# Associative residue desorption: the tail that forgets its starting coverage

## Statement

Let $\theta(t)$ be the number of residue atoms per adsorption site. The atoms leave in pairs, as in $2\,\mathrm{N(ads)}\to\mathrm{N_2(gas)}$, and the coverage obeys

$$\frac{d\theta}{dt}=-k\,\theta^2,\qquad \theta(0)=\theta_0>0 .$$

Here $k$ counts **atoms** lost, not molecules formed, and has the unit s$^{-1}$. Define the desorption exposure

$$A(t)=\int_0^t k(t')\,dt',$$

which equals $kt$ at fixed temperature. Then:

1. **Coverage.** At every $t\ge 0$,
$$\theta(t)=\frac{\theta_0}{1+\theta_0A(t)} .$$

2. **Tail.** For $t>0$ the coverage lies below $1/A$, by the relative amount
$$1-A\theta=\frac{1}{1+\theta_0A}.$$
At fixed temperature it follows that $kt\,\theta(t)\to1$ as $t\to\infty$, for each $\theta_0>0$. The leading term of the remainder, $1/(kt)$, does not contain the starting coverage.

3. **Sensitivity.** The logarithmic sensitivity to the starting coverage is the same fraction,
$$\frac{\partial\ln\theta}{\partial\ln\theta_0}=\frac{1}{1+\theta_0A}.$$

4. **Coverage-dependent rate.** If at fixed temperature $k$ is a continuous, positive function $k(\theta)$ on $0\le\theta\le1$, then $k(0)\,t\,\theta(t)\to1$. The tail is set by the rate constant at vanishing coverage.

The condition for using $1/(kt)$ is therefore $k\theta_0t\gg1$. A long time alone, without reference to $\theta_0$, does not guarantee it.

## Premises and conventions

- **Sites.** The surface is a lattice of $N_s$ equivalent sites, each with $z$ nearest neighbours and each holding at most one atom.
- **Mixing.** Atoms hop between sites rapidly enough that, at each moment, all arrangements of the atoms present are equally probable.
- **Pair event.** Two atoms on neighbouring sites leave together as one molecule, with probability $r$ per unit time. In parts 1 to 3, $r$ may depend on temperature but not on coverage.
- **One loss path.** No atom arrives from the gas or from the solid, and no atom leaves by another path.
- **Large surface.** The limit $N_s\to\infty$ is taken at fixed $t$, before the limit $t\to\infty$. The coverage is then treated as a deterministic, continuous quantity.
- **Temperature.** The surface temperature is uniform, and $k(t)$ is continuous and positive.

## Proof

### Step 1: the rate equation and its factor of two

Each site has $z$ neighbours. Summing over sites counts each neighbouring pair twice, so the lattice contains $zN_s/2$ pairs of sites.

Let $N=\theta N_s$ atoms be present. With all arrangements equally probable, a chosen pair of sites is fully occupied with probability

$$\frac{\binom{N_s-2}{N-2}}{\binom{N_s}{N}}=\frac{N(N-1)}{N_s(N_s-1)}\;\longrightarrow\;\theta^2\qquad(N_s\to\infty).$$

The number of molecules formed per site and unit time is the number of pairs per site, times the probability that a pair is occupied, times the event rate:

$$\frac{z}{2}\,r\,\theta^2 .$$

Each event removes two atoms. Hence

$$\frac{d\theta}{dt}=-2\cdot\frac z2\,r\,\theta^2=-z\,r\,\theta^2,\qquad k=z\,r .$$

The molecular desorption rate per site is $k\theta^2/2$. If a rate constant $k_m$ is instead defined by writing the molecular rate as $k_m\theta^2$, then $k=2k_m$, and the same tail reads $1/(2k_mt)$.

For an areal density $n=n_s\theta$, with $n_s$ the number of sites per area, multiplication of the rate equation by $n_s$ gives

$$\frac{dn}{dt}=-\kappa\,n^2,\qquad \kappa=\frac{k}{n_s}.$$

The constant $\kappa$ has the unit cm$^2$ s$^{-1}$, and the tail is $n\simeq1/(\kappa t)=n_s/(kt)$.

### Step 2: integration

As long as $\theta>0$, division by $\theta^2$ is allowed, and the chain rule gives

$$\frac{d}{dt}\!\left(\frac1\theta\right)=-\frac{1}{\theta^2}\frac{d\theta}{dt}=k(t).$$

Integration from $0$ to $t$ yields

$$\frac{1}{\theta(t)}=\frac1{\theta_0}+A(t).$$

The right side is finite at each finite $t$. If $\theta$ reached zero at some finite time, $1/\theta$ would have to diverge as that time was approached, which contradicts this equation. The coverage therefore stays positive and the division was justified throughout. Taking the reciprocal proves part 1.

The equation for $1/\theta$ shows how the starting coverage is forgotten. The initial condition enters as a fixed number, $1/\theta_0$, while the exposure adds a growing number that does not contain $\theta_0$.

### Step 3: distance from the tail

Subtract the solution from $1/A$ and use a common denominator:

$$\frac1A-\theta=\frac{(1+\theta_0A)-\theta_0A}{A(1+\theta_0A)}=\frac{1}{A(1+\theta_0A)}>0 .$$

Multiplication by $A$ gives the relative shortfall in part 2. At fixed temperature $A=kt$ grows without bound, so the shortfall tends to zero and $kt\,\theta\to1$.

A relative shortfall of at most $\varepsilon$, with $0<\varepsilon<1$, requires

$$1+\theta_0A\ge\frac1\varepsilon,\qquad\text{or at fixed temperature}\qquad t\ge\frac{1}{k\theta_0}\left(\frac1\varepsilon-1\right).$$

The starting coverage thus sets the time at which the tail is reached, but not the leading term of the tail. A sparser start joins it later.

### Step 4: sensitivity and the difference between two starts

From part 1, $\ln\theta=\ln\theta_0-\ln(1+\theta_0A)$. At fixed $A$,

$$\frac{\partial\ln\theta}{\partial\ln\theta_0}=1-\frac{\theta_0A}{1+\theta_0A}=\frac1{1+\theta_0A},$$

which proves part 3.

For two starts $a>b>0$ that receive the same exposure,

$$\theta_a-\theta_b=\frac{a(1+bA)-b(1+aA)}{(1+aA)(1+bA)}=\frac{a-b}{(1+aA)(1+bA)} .$$

Since $(1+aA)(1+bA)>abA^2$,

$$0<\theta_a-\theta_b<\left(\frac1b-\frac1a\right)\frac1{A^2}.$$

The difference falls at least as fast as a multiple of $1/A^2$, whereas each coverage approaches $1/A$. Their ratio therefore tends to one.

Pairing is what produces this loss of memory. If atoms left singly, with $d\theta/dt=-k_1\theta$ and constant $k_1$, the solution would be $\theta=\theta_0e^{-k_1t}$. The ratio of two remainders would stay at $a/b$, and the logarithmic sensitivity would stay at one.

### Step 5: a rate constant that depends on coverage

Now let $k=k(\theta)$ be continuous and positive on the closed interval $[0,1]$, at fixed temperature. It has a smallest value $k_{\min}>0$ and a largest value $k_{\max}$ there. The calculation of Step 2 gives

$$\frac1{\theta(t)}=\frac1{\theta_0}+\int_0^t k(\theta(t'))\,dt'.$$

The integral lies between $k_{\min}t$ and $k_{\max}t$. The upper bound keeps $\theta$ positive at finite times. The lower bound makes $1/\theta$ grow without limit, so $\theta(t)\to0$.

By continuity, $k(\theta(t))\to k(0)$. Dividing by $t$,

$$\frac{1}{t\,\theta(t)}=\frac{1}{\theta_0t}+\frac1t\int_0^t k(\theta(t'))\,dt'.$$

The first term tends to zero. The second is the time average of a bounded function that converges to $k(0)$, and such an average converges to the same limit. Hence $1/(t\theta)\to k(0)$, which proves part 4. $\qquad\blacksquare$

## Consequences for surface restoration

**A hold time that needs no knowledge of the start.** To reach a target $\theta_*<\theta_0$ at fixed temperature, Step 2 gives

$$t=\frac1k\left(\frac1{\theta_*}-\frac1{\theta_0}\right)<\frac1{k\theta_*}.$$

A hold of length $1/(k\theta_*)$ therefore brings the residue below the target for every starting coverage.

**Several anneals add.** For successive holds with constants $k_i$ and durations $t_i$, the exposure is $A=\sum_ik_it_i$. The final coverage does not depend on the order of the holds. Heating and cooling ramps contribute their own integrals of $k$.

**Uneven residue becomes even.** Consider separate areas, each large enough for the premises to hold, with no exchange of atoms between them. Let the smallest starting coverage be $\theta_{\min}>0$. Since

$$\frac{\partial\theta}{\partial\theta_0}=\frac1{(1+\theta_0A)^2}>0,$$

each local coverage, and hence the area average $\bar\theta$, satisfies

$$\frac{\theta_{\min}}{1+\theta_{\min}A}\le\bar\theta<\frac1A .$$

The average approaches the same tail once $\theta_{\min}A\gg1$. The area with the least residue at the start sets this condition.

**The gas keeps the record.** The number of molecules released per site up to time $t$ is

$$\int_0^t\frac{k\theta^2}{2}\,dt'=\frac{\theta_0-\theta(t)}2 ,$$

because $k\theta^2=-d\theta/dt$. This yield tends to $\theta_0/2$ and so retains the starting coverage. The instantaneous molecular rate loses it: at fixed temperature

$$\frac{k\theta^2}{2}=\frac{(kt\,\theta)^2}{2kt^2}\simeq\frac{1}{2kt^2}.$$

**Activation energy from remainders.** If $r=\nu e^{-E/(k_BT)}$, with $\nu$ and $E$ independent of temperature and coverage, the tail is

$$\theta\simeq\frac{e^{E/(k_BT)}}{z\,\nu\,t}.$$

For holds of equal length at different temperatures, all within the tail, a plot of $\ln\theta$ against $1/T$ has slope $E/k_B$. The starting coverages need not be equal or known.

## Numerical illustration: nitrogen leaving a model metal surface as N$_2$

Consider nitrogen residue on a model metal surface. The adsorption sites are assumed to form a triangular lattice with $z=$ 6 neighbours and an assumed site density $n_s=$ 1.5 × 10¹⁵ cm$^{-2}$. The pair event has an assumed frequency factor $\nu=$ 1.0 × 10¹³ s$^{-1}$ and an assumed activation energy $E=$ 1.9 eV. All results below belong to this model.

The surface is held at 700 K for 600 s. Time starts with the surface already at this temperature. The rate constant is

$$k=z\,\nu\,e^{-E/(k_BT)},$$

with the value $k=$ 1.26 s$^{-1}$, so the exposure is $A=kt=$ 753. Two areas start with different nitrogen coverages:

| Quantity | Sparse start | Dense start |
|---|---|---|
| Starting coverage $\theta_0$ | 0.1 | 0.4 |
| $k\theta_0t$ | 75.3 | 301 |
| Coverage after the hold | 0.001310 | 0.001323 |
| N atoms left, cm$^{-2}$ | 1.97 × 10¹² | 1.98 × 10¹² |
| Shortfall from $1/(kt)$, percent | 1.31 | 0.331 |
| N$_2$ molecules released, cm$^{-2}$ | 7.40 × 10¹³ | 2.99 × 10¹⁴ |

The tail formula gives $1/(kt)=$ 0.001328 for both areas. The ratio of the dense to the sparse coverage falls from 4.0 at the start to 1.010 after the hold.

For a target coverage of 0.001, the hold time $1/(k\theta_*)$ is 797 s. In this model, at this temperature, a hold of that length brings the nitrogen coverage below the target whatever its starting value.

The two coverages begin well apart and merge onto the common tail $1/(kt)$ from below, the dense start joining it first, and both are under the target by the time the tail reaches it. The curves show $\theta$ against hold time on logarithmic axes, at a fixed temperature of 700 K and for the starting coverages 0.1 and 0.4.

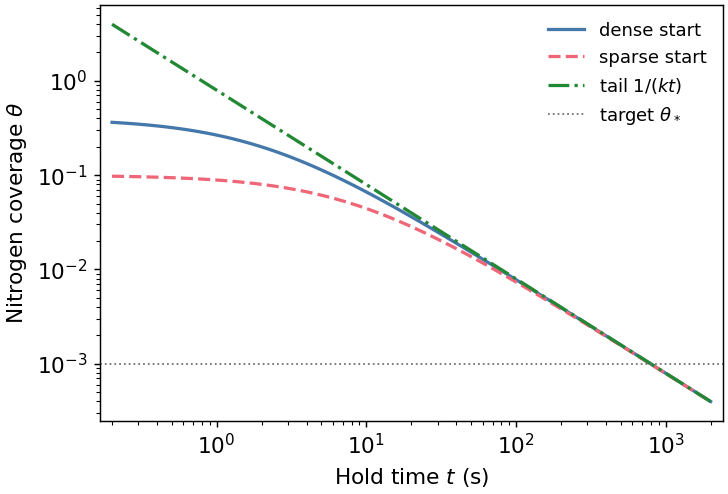

